Question: How much loss and phase does a Rydberg polariton pick up when it passes a stored excitation?

A weak probe crosses a one-dimensional cloud of cold cesium atoms under electromagnetically induced transparency (EIT) on the ladder 6S–6P–nS, with probe and control both on resonance. One Rydberg excitation is stored in the cloud and shifts the nS level of the other atoms by C₆/z⁶. If I treat the atoms within a blockade radius z_b on either side as two-level absorbers with intensity absorption coefficient α, and the rest as transparent, I get an optical depth 2αz_b and no phase. What does the full C₆/z⁶ profile give? Can there be a phase with both lasers on resonance, and what fixes its sign?

Answer

The full profile gives an optical depth of 2.02 αz_b and a phase of magnitude 0.271 αz_b, negative for a repulsive interaction. These coefficients and the sign refer to the definitions below. The derivation finds the response of one atom with a shifted Rydberg level, inserts it into the wave equation, and integrates across the cloud.

1. Premises and conventions

(a) The atoms are at rest and form a continuous medium of uniform number density N on −L/2 < z < L/2. Each has three levels g, e and r, standing for 6S, 6P and nS.

(b) The probe field is E = ½ℰ(z,t) exp[i(kz − ωt)] + c.c., where k = ω/c = 2π/λ and ω is the g–e transition frequency. A positive phase of ℰ thus means a longer optical path. The probe Rabi frequency is Ω_p = dℰ/ħ, with d the real dipole matrix element. The control is resonant with the unshifted e–r transition and has a constant real Rabi frequency Ω_c > 0. We use the rotating-wave and slowly varying envelope approximations.

(c) The population of e decays to g by spontaneous emission at the rate Γ, so the g–e coherence decays at Γ/2. The model has no other decay or dephasing, and scattered light does not return to the probe.

(d) The stored excitation is one atom fixed at z = 0, in a different Rydberg state that neither field couples to and that is not exchanged with other atoms. It shifts the level r of an atom at z by

V(z) = ħU(z) = C₆/z⁶.

Transverse distances are set to zero. We write s = ±1 for the sign of C₆, so s = +1 means repulsion.

(e) The atoms start in g, and the probe is treated to first order in Ω_p, which leaves out interactions among probe excitations. The transmission is calculated for a stationary probe.

2. Response of one atom

In the frame rotating with both fields, with their spatial phases absorbed into the states, the Hamiltonian of an atom at z is

H/ħ = U|r⟩⟨r| − ½(Ω_p|e⟩⟨g| + Ω_c|r⟩⟨e| + h.c.).

The density matrix obeys ∂ρ/∂t = −(i/ħ)[H, ρ] plus the decay terms of (c). To first order in the probe ρ_gg = 1, while ρ_ee, ρ_rr and ρ_re begin at second order. The two first-order coherences therefore satisfy

∂ρ_eg/∂t = −(Γ/2)ρ_eg + (i/2)Ω_p + (i/2)Ω_c ρ_rg,   (1)

∂ρ_rg/∂t = −iUρ_rg + (i/2)Ω_c ρ_eg.   (2)

In the stationary state, (2) gives Ω_c ρ_eg = 2Uρ_rg. Using this to eliminate one coherence from (1), we find

ρ_eg = 2iUΩ_p/(2ΓU − iΩ_c²),   ρ_rg = iΩ_cΩ_p/(2ΓU − iΩ_c²).   (3)

For U = 0 these reduce to ρ_eg = 0 and ρ_rg = −Ω_p/Ω_c, the dark state of EIT. For |U| → ∞ they reduce to ρ_rg = 0 and ρ_eg = iΩ_p/Γ, the response of a resonant two-level atom.

3. Propagation

The polarization of the medium is P = Ndρ_eg exp[i(kz − ωt)] + c.c. Insert E and P into the wave equation

∂²E/∂z² − (1/c²)∂²E/∂t² = (1/(ε₀c²)) ∂²P/∂t².

By (b) we drop the second derivatives of ℰ and the derivatives of ρ_eg. What remains is ik[∂ℰ/∂z + (1/c)∂ℰ/∂t] = −k²Ndρ_eg/ε₀. Multiplying by d/(ikħ) gives

∂Ω_p/∂z + (1/c)∂Ω_p/∂t = i(αΓ/2)ρ_eg,   α = 2kNd²/(ε₀ħΓ).   (4)

With the two-level response, (4) becomes dΩ_p/dz = −(α/2)Ω_p, so α is the absorption coefficient for intensity. The free-space spontaneous emission rate Γ = k³d²/(3πε₀ħ) turns it into

α = 3λ²N/(2π).   (5)

Without the stored excitation U = 0 and the stationary ρ_eg vanishes, so the envelope crosses the cloud unchanged. This is the reference for both loss and phase.

For U = 0 and a slowly changing envelope, put ρ_rg = −Ω_p/Ω_c into (2). To first order in time derivatives this gives ρ_eg = (2i/Ω_c²)∂Ω_p/∂t. Equation (4) then describes the field and the Rydberg coherence moving together, as the Rydberg polariton, with a group velocity v_g given by

1/v_g = 1/c + αΓ/Ω_c².   (6)

4. Local absorption and phase

The two terms in the denominator of (3) have equal magnitude when |U| = Ω_c²/(2Γ). We define the blockade radius as the distance at which this happens:

|C₆|/z_b⁶ = ħΩ_c²/(2Γ),   so   z_b = [2Γ|C₆|/(ħΩ_c²)]^(1/6).   (7)

With x = z/z_b we have Ω_c²/(2ΓU) = sx⁶, and (3) becomes ρ_eg = (iΩ_p/Γ) f(x), where

f(x) = 1/(1 − isx⁶) = (1 + isx⁶)/(1 + x¹²).   (8)

The stationary form of (4) is then

d(ln Ω_p)/dz = −(α/2) f(z/z_b).   (9)

The real part of f gives a local intensity absorption coefficient α/(1 + x¹²), which equals α at the stored atom and α/2 at |z| = z_b.

The imaginary part gives a phase per unit length of −s(α/2)x⁶/(1 + x¹²). It vanishes at the center, has its largest magnitude α/4 at |z| = z_b, and has the same sign on both sides. The phase arises because the shift U takes the atoms off two-photon resonance without fully decoupling r. A sharp boundary between f = 1 and f = 0 omits this region.

The phase response peaks on the two edges of the absorbing region, just where the absorption has fallen to half its central value. The plot shows both parts of (8), Re f and s Im f, against x = z/z_b, a form in which they depend on no parameter; the vertical lines mark where the sharp boundary would lie. Outside these lines the absorption falls as x⁻¹² and the phase response only as x⁻⁶, so distant atoms mainly shift the phase.

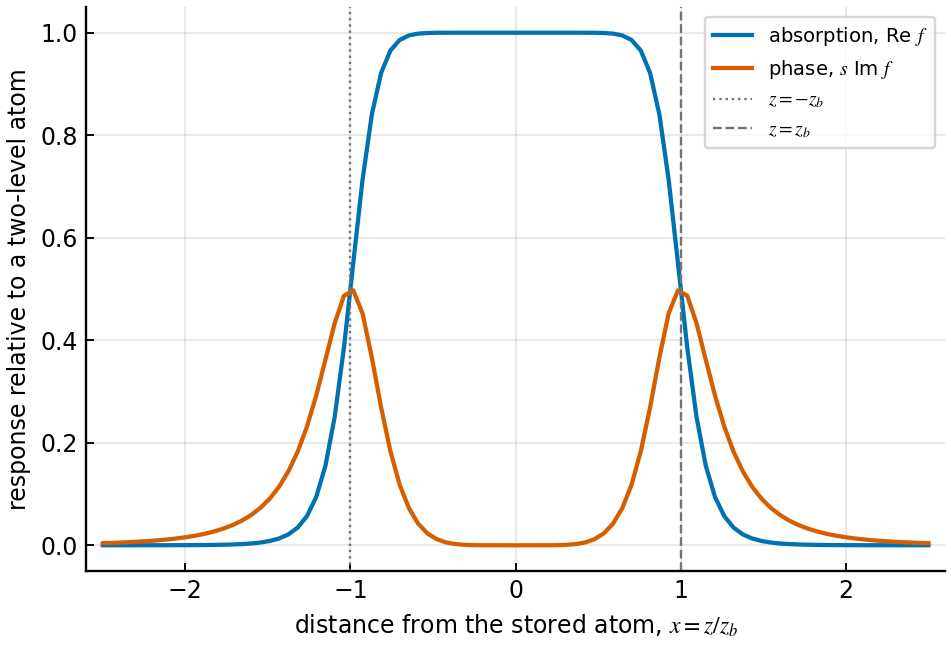

To interpret the sign, expand (3) to first order in U, as applies far from the stored atom. The phase per unit length becomes −αΓU/Ω_c², which by (6) equals −U(1/v_g − 1/c). The polariton thus collects the phase −V/ħ per unit of the delay that the medium causes.

5. Integration across the cloud

Integrating (9) gives the amplitude factor A = Ω_p(L/2)/Ω_p(−L/2):

ln A = −(αz_b/2) ∫ f(x) dx, from −X to X, with X = L/(2z_b).

Take X → ∞ first, and call the integral J. Since f is even, J is twice the integral along the positive real axis.

The poles of f lie at x⁶ = −is, on the unit circle at the angles −sπ/12 + mπ/3 with integer m. None lies in the sector between the angles 0 and sπ/12, since the nearest are at −sπ/12 and sπ/4. On an arc of radius R the integrand falls as R⁻⁶, so the arc contributes nothing as R → ∞.

By Cauchy's theorem we may therefore rotate the path onto the ray x = y exp(isπ/12), with y real and positive. There x⁶ = isy⁶, so −isx⁶ = y⁶ and

J = 2 exp(isπ/12) ∫ dy/(1 + y⁶), from 0 to ∞.

The substitution w = y⁶ turns the last integral into (1/6) ∫ w^(−5/6) dw/(1 + w). Euler's integral, ∫ w^(a−1) dw/(1 + w) = π/sin(πa) from 0 to ∞ for 0 < a < 1, applies with a = 1/6 and gives π/[6 sin(π/6)] = π/3. Hence

J = (2π/3) exp(isπ/12).

For a finite cloud, note that |f| = (1 + x¹²)^(−1/2) < x⁻⁶. Each of the two tails beyond |x| = X then contributes less than 1/(5X⁵) in magnitude, and ln A differs from its infinite-length value by at most

η = αz_b/(5X⁵).   (10)

6. Result

Under premises (a) to (e), and for L/z_b → ∞, the probe amplitude is multiplied by

A = exp[−(π/3) αz_b exp(isπ/12)].   (11)

Write A = exp(−D/2 + iφ), so that the intensity transmission is T = exp(−D). The real and imaginary parts of the exponent give

D = (2π/3) cos(π/12) αz_b = 2.02 αz_b,

φ = −s(π/3) sin(π/12) αz_b = −0.271 s αz_b.   (12)

The optical depth exceeds your sharp-boundary value 2αz_b by the factor 1.012 and does not depend on the sign of C₆. Reversing that sign reverses the phase.

Dividing the two expressions in (12) gives

|φ|/D = ½ tan(π/12) = (2 − √3)/2 = 0.134.

Density, control strength and |C₆| cancel in this ratio, so within this resonant model they cannot raise the phase without raising the loss in proportion. A phase of magnitude π comes with an optical depth of 2π(2 + √3) = 23.4.

7. Numerical illustration

Take a model of the cesium 6S–6P–nS ladder with the following assumed round parameters; the results belong to this model.

Probe wavelength: λ = 850 nm
Decay rate: Γ/2π = 5 MHz
Control Rabi frequency: Ω_c/2π = 10 MHz
Interaction, repulsive: C₆/h = 5000 GHz μm⁶
Density: N = 5 × 10¹¹ cm⁻³
Cloud length: L = 100 μm

Equation (5) gives α = 0.172 μm⁻¹, and (6) gives v_g = 729 m/s. The level shift that defines the blockade radius is V/h = 10 MHz, so (7) gives z_b = 8.91 μm and αz_b = 1.54. The cloud extends to X = 5.61, for which the bound (10) on the finite-length correction to ln A is η = 5.5 × 10⁻⁵.

From (12), the stored excitation produces an optical depth D = 3.11. It lowers the intensity transmission from 1 to T = 0.0447 and gives the transmitted probe a phase φ = −0.416 rad.